## Does the rotational sum rule survive if I lift the top layer of a Si(001) slab?

I have harmonic force constants for a free Si(001) slab. With $z$ along the outward normal and $i$ a top-layer atom, I evaluate

$$D=\sum_j\left[\Phi_{yy}(i,j)\,z(j)-\Phi_{yz}(i,j)\,y(j)\right].$$

With every atom force-free, $D=0$. Now I change the height of the top layer, hold it there with an external load, and recompute the force constants of the internal energy. What are the sign and size of $D$ if I lift the layer by 0.05 Å, press it in by the same amount, or lift it twice as far? And does it matter if I then move the coordinate origin by 20 Å along $z$?

---

## Answer

**$D$ equals the slope of the internal energy with respect to the height of atom $i$. Lifting makes it positive, pressing makes it negative, and moving the origin does nothing.**

### The rule with forces present

Let $\Phi$ be the internal energy, without the load. $\Phi_\alpha(i)$ is its first derivative with respect to a displacement of atom $i$, so the internal force is $-\Phi_\alpha(i)$. $\Phi_{\alpha\beta}(i,j)$ is the second derivative. Both are taken at the held positions $x_\alpha(j)$, and sums over $j$ include $j=i$.

Rotate all atoms rigidly by a small angle: $u_\beta(j)=\sum_\gamma\omega_{\beta\gamma}x_\gamma(j)$ with $\omega_{\beta\gamma}=-\omega_{\gamma\beta}$. The energy is unchanged, so its gradient must turn with the crystal. To first order,

$$\sum_{j\beta\gamma}\Phi_{\alpha\beta}(i,j)\,\omega_{\beta\gamma}x_\gamma(j)=\sum_\gamma\omega_{\alpha\gamma}\Phi_\gamma(i).$$

Equating the coefficients of each independent $\omega_{\beta\gamma}$ gives the Born–Huang condition:

$$\sum_j\left[\Phi_{\alpha\beta}(i,j)x_\gamma(j)-\Phi_{\alpha\gamma}(i,j)x_\beta(j)\right]=\delta_{\alpha\beta}\Phi_\gamma(i)-\delta_{\alpha\gamma}\Phi_\beta(i).$$

Setting $\alpha=\beta=y$ and $\gamma=z$ gives

$$D=\Phi_z(i).$$

In static equilibrium the load on atom $i$ is $f_z=\Phi_z(i)$, so $D=f_z$.

### Prediction by reasoning

- **Lift:** the back bonds stretch and pull the atom inward. The load points outward, so $D>0$.
- **Press:** the bonds shorten and push outward. The load points inward, so $D<0$.
- **Double lift:** to first order, $D$ doubles.
- **New origin:** translational invariance gives $\sum_j\Phi_{\alpha\beta}(i,j)=0$. A constant added to all positions therefore drops out, even when forces are present.

### A model for the size

Take an unreconstructed top layer in which each top atom has two back bonds, lying in the $xz$ plane at tetrahedral angles. The bonds are harmonic springs of assumed rest length $b=$ 2.4 Å, and they are the top atom's only interactions. The second layer stays fixed.

I assume that the back bonds have the stiffness $k$ of bulk bonds in the same spring model. A uniform linear strain $\varepsilon$ stretches each bond by $b\varepsilon$. With two bonds per atom and a volume $8b^3/(3\sqrt3)$ per atom,

$$kb^2\varepsilon^2=\tfrac32(C_{11}+2C_{12})\,\varepsilon^2\,\frac{8b^3}{3\sqrt3}
\quad\Rightarrow\quad k=\frac{4}{\sqrt3}(C_{11}+2C_{12})\,b.$$

The compiled values $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018) give $k=$ 10.2 eV/Å².

For a height change $\delta$, the layer separation is $h=b/\sqrt3+\delta$ and the bond length is $r=\sqrt{2b^2/3+h^2}$. Each bond contributes $k(r-b)h/r$ to the slope, so

$$D=2kh\left(1-\frac br\right)=\frac{2k}{3}\delta+\frac{2k}{\sqrt3\,b}\delta^2+\dots$$

The quadratic term is positive for either sign of $\delta$. It strengthens the response to lifting and weakens the response to pressing.

### Calculation

| Change | First-order estimate of $D$ (eV/Å) | $D$ from the full formula (eV/Å) |
|---|---:|---:|
| Lift by 0.05 Å | 0.338 | 0.351 |
| Press by 0.05 Å | −0.338 | −0.326 |
| Lift by 0.100 Å | 0.677 | 0.725 |
| First lift, origin moved by 20 Å | 0.338 | 0.351 |

The double lift gives slightly more than twice the first value, as the quadratic term requires.

The plot below shows $D$ against the height change $\delta$, negative for pressing, with $b=$ 2.4 Å and $k=$ 10.2 eV/Å² held fixed. Both curves change sign at $\delta=0$, where they touch. On either side the full formula lies above the first-order line, so $D$ grows faster on lifting than it falls on pressing.

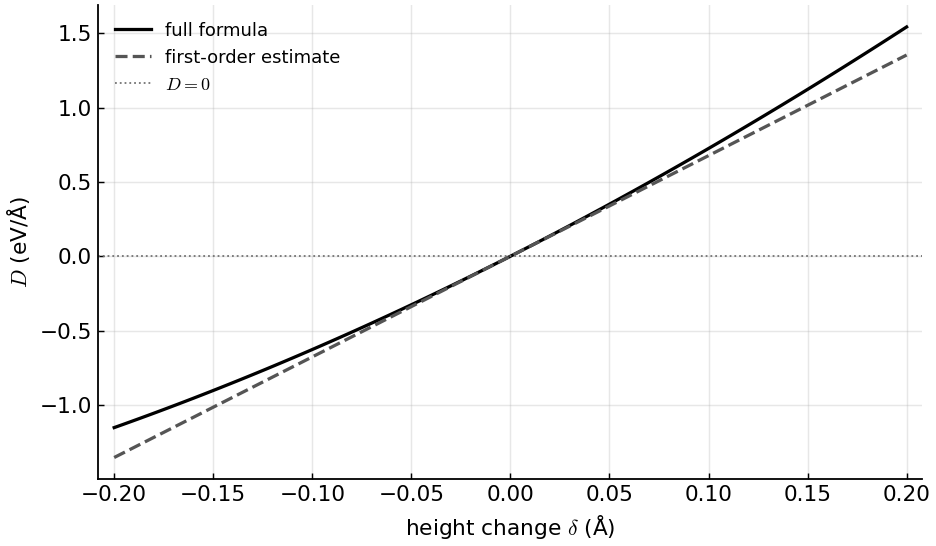

### What this means for your force constants

Don't force $D$ to zero while the layer is held. In this model, both neighbours of the top atom have its $y$ coordinate and lie a depth $h$ below it. Putting the origin at the top atom, the two sum rules give

$$\Phi_{yy}(i,i)=\frac{D}{h}.$$

This is the stiffness against moving that atom alone along $y$. It is 0.244 eV/Å² after the first lift and −0.244 eV/Å² after pressing. The negative value means that the pressed atom lowers its energy by moving sideways. Imposing $D=0$ would erase both the stiffening and the instability.